\section*{Model and definition}

I follow one metal atom of mass $m$ and radius $r_1$ through a gas of molecules of mass $M$, radius $r_2$ and number density $n$. The particles are classical, smooth hard spheres that collide elastically and move in straight lines between collisions. The gas is uniform, has no net flow and has a Maxwell distribution of velocities at temperature $T$. The metal is dilute, by which I mean that I leave out collisions between metal atoms. I call the atom thermalised when its velocity has the Maxwell distribution for mass $m$ at the same $T$.

I count every contact as a collision, whatever the deflection. Contact occurs when the distance between centres falls to $d$, and I abbreviate
\begin{equation}
d=r_1+r_2,\qquad \sigma=\pi d^2,\qquad q=\frac{m}{M}.
\end{equation}
I define the mean free path as the distance the atom travels per unit time, measured in the rest frame of the gas, divided by its number of collisions per unit time:
\begin{equation}
\lambda=\frac{\langle v\rangle}{\langle\nu\rangle}.
\label{eq:def}
\end{equation}
Here $v$ is the speed of the atom, $\nu$ its collision rate, and the brackets denote an ensemble average at one instant. For an atom of prescribed speed the definition reads $\lambda(v)=v/\nu(v)$. I want to show that a thermalised atom and a fast atom have, respectively,
\begin{equation}
\lambda_{\mathrm{th}}=\frac{1}{n\pi(r_1+r_2)^2\sqrt{1+m/M}},\qquad
\lambda_{\mathrm{fast}}=\frac{1}{n\pi(r_1+r_2)^2},
\label{eq:result}
\end{equation}
where fast means the limit $Mv^2/k_BT\to\infty$ and $k_B$ is Boltzmann's constant.

\section*{Route 1: the volume swept by an atom of given speed}

\subsection*{Collision rate at fixed speed}

I fix the velocity $\mathbf v$ of the atom. The molecules with velocities in $d^3w$ around $\mathbf w$ have the density $nf(\mathbf w)\,d^3w$, with
\begin{equation}
f(\mathbf w)=\frac{e^{-w^2/v_0^2}}{\pi^{3/2}v_0^3},\qquad v_0=\sqrt{\frac{2k_BT}{M}}.
\end{equation}
In the frame of these molecules the atom moves at the speed $|\mathbf v-\mathbf w|$. During $dt$ it hits any of them whose centre lies in a swept volume $\sigma|\mathbf v-\mathbf w|\,dt$. I assume molecular chaos: the molecules ahead of the atom have the undisturbed density and velocity distribution, whatever the atom has done before. Adding the contributions of all molecular velocities gives
\begin{equation}
\nu(v)=n\sigma\int f(\mathbf w)\,|\mathbf v-\mathbf w|\,d^3w .
\label{eq:swept}
\end{equation}

I put $x=v/v_0$ and $y=w/v_0$, and let $\xi$ be the cosine of the angle between $\mathbf v$ and $\mathbf w$. Since $f$ is isotropic, $\xi$ is uniformly distributed, and the relative speed averaged over directions is $v_0A$, with
\begin{equation}
A=\frac12\int_{-1}^{1}\sqrt{x^2+y^2-2xy\xi}\,d\xi
=\frac{(x+y)^3-|x-y|^3}{6xy}.
\end{equation}
Expanding the cubes leaves two branches,
\begin{equation}
A=x+\frac{y^2}{3x}\quad(y\le x),\qquad A=y+\frac{x^2}{3y}\quad(y\ge x).
\label{eq:branches}
\end{equation}
The reduced molecular speed has the probability density $(4/\sqrt\pi)\,y^2e^{-y^2}$. Hence $\nu(v)=n\sigma v_0G(x)$, where
\begin{equation}
G(x)=\frac{4}{\sqrt\pi}\left[\int_0^x\left(xy^2+\frac{y^4}{3x}\right)e^{-y^2}dy
+\int_x^\infty\left(y^3+\frac{x^2y}{3}\right)e^{-y^2}dy\right].
\end{equation}
With $\operatorname{erf}x=(2/\sqrt\pi)\int_0^xe^{-y^2}dy$, integration by parts gives the four integrals I need:
\begin{equation}
\begin{aligned}
\int_0^x y^2e^{-y^2}dy&=\frac{\sqrt\pi}{4}\operatorname{erf}x-\frac x2e^{-x^2},\\
\int_0^x y^4e^{-y^2}dy&=\frac{3\sqrt\pi}{8}\operatorname{erf}x-\left(\frac{3x}{4}+\frac{x^3}{2}\right)e^{-x^2},\\
\int_x^\infty y^3e^{-y^2}dy&=\frac{1+x^2}{2}e^{-x^2},\qquad
\int_x^\infty y\,e^{-y^2}dy=\frac12e^{-x^2}.
\end{aligned}
\end{equation}
In the bracket the terms in $x^2e^{-x^2}$ cancel and the remaining exponentials add up to $e^{-x^2}/4$. Therefore
\begin{equation}
G(x)=\left(x+\frac{1}{2x}\right)\operatorname{erf}x+\frac{e^{-x^2}}{\sqrt\pi},\qquad
\lambda(v)=\frac{1}{n\sigma}\,\frac{x}{G(x)}.
\label{eq:G}
\end{equation}
Under molecular chaos the rate stays constant during a flight. The probability $P$ of covering a length $\ell$ without collision then obeys $dP/d\ell=-(\nu/v)P$, so that
\begin{equation}
P(\ell)=e^{-\ell/\lambda(v)},
\label{eq:survival}
\end{equation}
and $\lambda(v)$ is the mean length of a flight at speed $v$.

\subsection*{The fast atom}

Both branches of \eqref{eq:branches} are at least $x$. For $y\ge x$ the first expression exceeds the second by $(y-x)^3/(3xy)\ge0$, so $x\le A\le x+y^2/(3x)$ for every $y$. The mean of $y^2$ is $3/2$, which gives $x\le G\le x+1/(2x)$. In terms of the speed,
\begin{equation}
1\le\frac{1}{n\sigma\lambda(v)}\le1+\frac{k_BT}{Mv^2}.
\label{eq:bound}
\end{equation}
The two bounds meet as $Mv^2/k_BT\to\infty$, and $\lambda(v)$ tends to $1/(n\sigma)=\lambda_{\mathrm{fast}}$.

\subsection*{The thermalised atom}

Because $mv^2/(2k_BT)=qx^2$, the reduced speed of a thermalised atom has the probability density and mean
\begin{equation}
\phi(x)=\frac{4q^{3/2}}{\sqrt\pi}\,x^2e^{-qx^2},\qquad \langle x\rangle=\frac{2}{\sqrt{\pi q}}.
\label{eq:phi}
\end{equation}
Flights with speeds in $dx$ end at the rate $\phi\,\nu\,dx$. Averaging $\lambda(v)$ with this weight gives $\langle\nu\lambda(v)\rangle/\langle\nu\rangle=\langle v\rangle/\langle\nu\rangle$, so definition \eqref{eq:def} is the mean length per flight.

To average $G$ I introduce $K_j=\int_0^\infty x^je^{-qx^2}\operatorname{erf}x\,dx$. One integration by parts gives $K_1$, and differentiation with respect to $q$ gives $K_3$:
\begin{equation}
\begin{aligned}
K_1&=\frac{1}{q\sqrt\pi}\int_0^\infty e^{-(1+q)x^2}dx=\frac{1}{2q\sqrt{1+q}},\\
K_3&=-\frac{dK_1}{dq}=\frac{1}{2q^2\sqrt{1+q}}+\frac{1}{4q(1+q)^{3/2}}.
\end{aligned}
\end{equation}
The exponential term of $G$ contributes $\pi^{-1/2}\int_0^\infty x^2e^{-(1+q)x^2}dx=\tfrac14(1+q)^{-3/2}$. This and the second term of $K_3$ add up to $K_1/2$, so
\begin{equation}
\int_0^\infty x^2e^{-qx^2}G\,dx=K_3+\frac{K_1}{2}+\frac{1}{4(1+q)^{3/2}}
=\frac{1}{2q^2\sqrt{1+q}}+K_1=\frac{\sqrt{1+q}}{2q^2}.
\end{equation}
Restoring the normalisation of \eqref{eq:phi}, I obtain
\begin{equation}
\langle G\rangle=\frac{2\sqrt{1+q}}{\sqrt{\pi q}},\qquad
\lambda_{\mathrm{th}}=\frac{\langle x\rangle}{n\sigma\langle G\rangle}=\frac{1}{n\sigma\sqrt{1+q}},
\label{eq:route1}
\end{equation}
which is the first formula of \eqref{eq:result}.

\section*{Route 2: equilibrium flux onto the contact surface}

\subsection*{The ensemble}

Now I count how often an equilibrium system reaches the boundary of its allowed configurations. I put the atom and $N$ molecules in a periodic cube of volume $V$ whose side exceeds $2d$. The molecules do not interact with one another, and their centres are excluded from the sphere of radius $d$ around the centre of the atom. I take the canonical ensemble at temperature $T$, which is stationary because the motion conserves energy and phase-space volume.

In every allowed configuration the energy is purely kinetic, so the distribution factorises. The positions are uniform over the allowed region. The Cartesian velocity components are Gaussian variables of zero mean, independent of one another and of the positions, with variances
\begin{equation}
b_1^2=\frac{k_BT}{m}\quad\text{(atom)},\qquad b_2^2=\frac{k_BT}{M}\quad\text{(molecule)}.
\end{equation}
For a given position of the atom, each molecule is uniformly distributed over the free volume $V_f=V-4\pi d^3/3$. I identify $n=N/V_f$, which tends to $N/V$ in a large box.

\subsection*{Collisions per unit time}

For one molecule let $s$ be the distance between the centres minus $d$, and let $\mathbf e$ be the unit vector from the atom to the molecule. Near contact the probability density of the gap $s$, and the speed $u$ at which the gap closes, are
\begin{equation}
\rho(s)=\frac{4\pi(d+s)^2}{V_f},\qquad u=-\frac{ds}{dt}=(\mathbf v-\mathbf w)\cdot\mathbf e .
\end{equation}
To first order in $dt$, the gap closes during $dt$ if $u>0$ and $s<u\,dt$. Position and velocity are independent, so this event has the probability $\rho(0)\langle u_+\rangle dt$, where $u_+=\max(u,0)$. Expected numbers of events add, and the $N$ molecules together give
\begin{equation}
\langle\nu\rangle=4\pi d^2n\,\langle u_+\rangle .
\label{eq:flux}
\end{equation}
At fixed $\mathbf e$, the closing speed is the difference of two independent Gaussian components. It is therefore Gaussian, with zero mean and the variance $b^2=b_1^2+b_2^2$ for every direction $\mathbf e$. Its positive part has the mean
\begin{equation}
\langle u_+\rangle=\int_0^\infty\frac{u\,e^{-u^2/2b^2}}{\sqrt{2\pi}\,b}\,du=\frac{b}{\sqrt{2\pi}},
\label{eq:half}
\end{equation}
and the collision rate is
\begin{equation}
\langle\nu\rangle=\frac{4n\sigma b}{\sqrt{2\pi}}.
\label{eq:rate2}
\end{equation}

\subsection*{Distance per unit time}

I reduce the mean speed to the same one-dimensional average. Writing $\xi$ now for the cosine of the angle between $\mathbf v$ and $\mathbf e$, and integrating over the directions of $\mathbf e$, I have for any vector $\mathbf v$
\begin{equation}
\int(\mathbf v\cdot\mathbf e)_+\,d\Omega=2\pi v\int_0^1\xi\,d\xi=\pi v .
\end{equation}
I average this over the ensemble. For each $\mathbf e$ the component $\mathbf v\cdot\mathbf e$ is Gaussian with variance $b_1^2$, so by \eqref{eq:half} the left side becomes $4\pi b_1/\sqrt{2\pi}$. Thus $\langle v\rangle=4b_1/\sqrt{2\pi}$, and division by \eqref{eq:rate2} gives
\begin{equation}
\lambda_{\mathrm{th}}=\frac{1}{n\sigma}\,\frac{b_1}{\sqrt{b_1^2+b_2^2}}=\frac{1}{n\sigma\sqrt{1+m/M}}.
\label{eq:route2}
\end{equation}
The square root in \eqref{eq:result} is thus the ratio of two velocity spreads: that of the closing speed, which sets the collision rate, over that of the atom, which sets the distance travelled.

\subsection*{The fast atom}

I select the members of the ensemble in which the atom has the velocity $\mathbf v$. Since the distribution factorises, this leaves the positions and the molecular velocities as they were. The closing speed is $u=v\xi+z$, where $z=-\mathbf w\cdot\mathbf e$ is Gaussian with zero mean and variance $b_2^2$. Equation \eqref{eq:flux} becomes
\begin{equation}
\nu(v)=2\pi d^2n\int_{-1}^{1}\langle(v\xi+z)_+\rangle\,d\xi .
\end{equation}
For $t\ge0$ I define $\kappa(t)=\langle(z-t)_+\rangle\ge0$. On the rear hemisphere, $\xi<0$, the integrand is $\kappa(v|\xi|)$. On the front hemisphere I use $(t+z)_+=t+(-z-t)_+$ and the symmetry of the distribution of $z$, which make the integrand $v\xi+\kappa(v\xi)$. Together the hemispheres give
\begin{equation}
\nu(v)=n\sigma\left[v+\frac4v\int_0^v\kappa(t)\,dt\right].
\label{eq:kappa}
\end{equation}
The integral is non-negative and cannot exceed
\begin{equation}
\int_0^\infty\kappa(t)\,dt=\frac12\langle(z_+)^2\rangle=\frac{b_2^2}{4}.
\end{equation}
Hence $1\le\nu/(n\sigma v)\le1+b_2^2/v^2$. This is \eqref{eq:bound} again, and $\lambda_{\mathrm{fast}}=1/(n\sigma)$ follows.

The routes also agree between the limits. With $b_2^2=v_0^2/2$ and $\operatorname{erfc}=1-\operatorname{erf}$, the Gaussian average and its integral are
\begin{equation}
\begin{aligned}
\kappa(v_0x)&=v_0\left[\frac{e^{-x^2}}{2\sqrt\pi}-\frac x2\operatorname{erfc}x\right],\\
\int_0^{v_0x}\kappa(t)\,dt&=v_0^2\left[\frac{\operatorname{erf}x}{8}+\frac{x\,e^{-x^2}}{4\sqrt\pi}-\frac{x^2}{4}\operatorname{erfc}x\right].
\end{aligned}
\end{equation}
Inserted in \eqref{eq:kappa}, they reproduce $\nu=n\sigma v_0G(x)$ with the $G$ of \eqref{eq:G}.

\section*{What each route assumes}

\paragraph{Both routes.} I used classical motion, a contact distance $d$ that does not depend on speed, a uniform Maxwellian gas at rest, no collisions between metal atoms, and definition \eqref{eq:def}. Neither route used the deflection angle or the energy transferred, so $\lambda$ is a distance between contacts and does not by itself state how far an atom travels while slowing down.

\paragraph{Route 1.} Its statistical premise is molecular chaos at every instant of a flight. It does not require the atom to be in equilibrium with the gas. Equations \eqref{eq:G}, \eqref{eq:survival} and \eqref{eq:bound} therefore apply to an atom of any speed, including one that has just left the target. Thermalisation enters at the last step, through \eqref{eq:phi}. If I give the atom a Maxwell distribution at another temperature $T_1$, the same integrals hold with $q$ replaced by $qT/T_1$, and the square root becomes $\sqrt{1+mT/(MT_1)}$. Equal temperatures are thus what reduces it to a function of the mass ratio.

\paragraph{Route 2.} Its statistical premise is joint canonical equilibrium of the atom and a gas of mutually non-interacting molecules. That premise makes the density at contact equal to $n$ and the velocities independent of the positions. I assumed nothing about the independence of successive collisions, so repeated contacts with the same molecule are included in \eqref{eq:flux}. The route yields mean rates; I did not obtain the distribution \eqref{eq:survival} from it. Its fast atom is a fast member of the equilibrium ensemble. To carry \eqref{eq:kappa} over to an atom injected from a target, I must add the premise that the gas around that atom is undisturbed.

\section*{Ti in N$_2$ as hard spheres}

I take $m=$ 47.867 amu for Ti and $M=$ 28.014 amu for N$_2$, at a pressure $p=$ 1 Pa and $T=$ 300 K. The radii $r_1=$ 0.15 nm and $r_2=$ 0.18 nm are assumed parameters, so the lengths below belong to the hard-sphere model. The ideal gas law gives $n=p/(k_BT)=$ 241 $\mu\mathrm{m}^{-3}$, and the cross section is $\sigma=$ 0.342 nm$^2$.

From \eqref{eq:result}, $\lambda_{\mathrm{fast}}=$ 12.1 mm. The mass ratio is $q=$ 1.71, so $\sqrt{1+q}=$ 1.65 and $\lambda_{\mathrm{th}}=$ 7.36 mm. The thermalised atom has a mean speed of 364 m/s and a mean time between collisions of $1/\langle\nu\rangle=$ 20.2 $\mu$s.

For an atom with a kinetic energy of 5 eV the reduced speed is $x=$ 10.6, and \eqref{eq:G} gives $\lambda(v)=$ 12.1 mm, which is 0.44\,\% below $\lambda_{\mathrm{fast}}$. By \eqref{eq:survival} it crosses 50 mm of gas without a collision with a probability of 1.6\,\%. Once thermalised, the atom has a mean free path equal to 0.608 times the fast value, a ratio that is fixed by $m/M$ and is independent of the pressure and of the assumed radii.

The rise of $\lambda(v)$ with the kinetic energy $E=mv^2/2$ levels off at $\lambda_{\mathrm{fast}}$ once $E$ is far above $k_BT$, as the plot of \eqref{eq:G} for Ti in N$_2$ at 1 Pa and 300 K shows. The curve passes through $\lambda_{\mathrm{th}}$ somewhat below the mean thermal energy $3k_BT/2=$ 0.0388 eV. The lower bound $\lambda_{\mathrm{fast}}/(1+k_BT/Mv^2)$ from \eqref{eq:bound} follows the full result closely above that energy and falls well short of it for a slow atom.

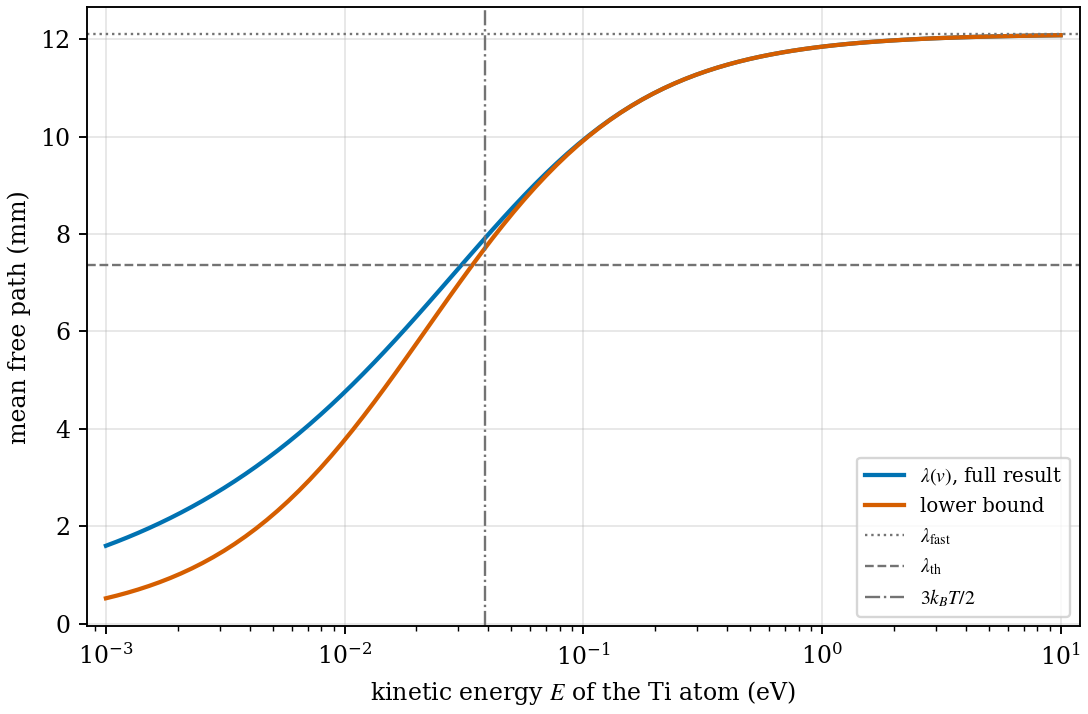

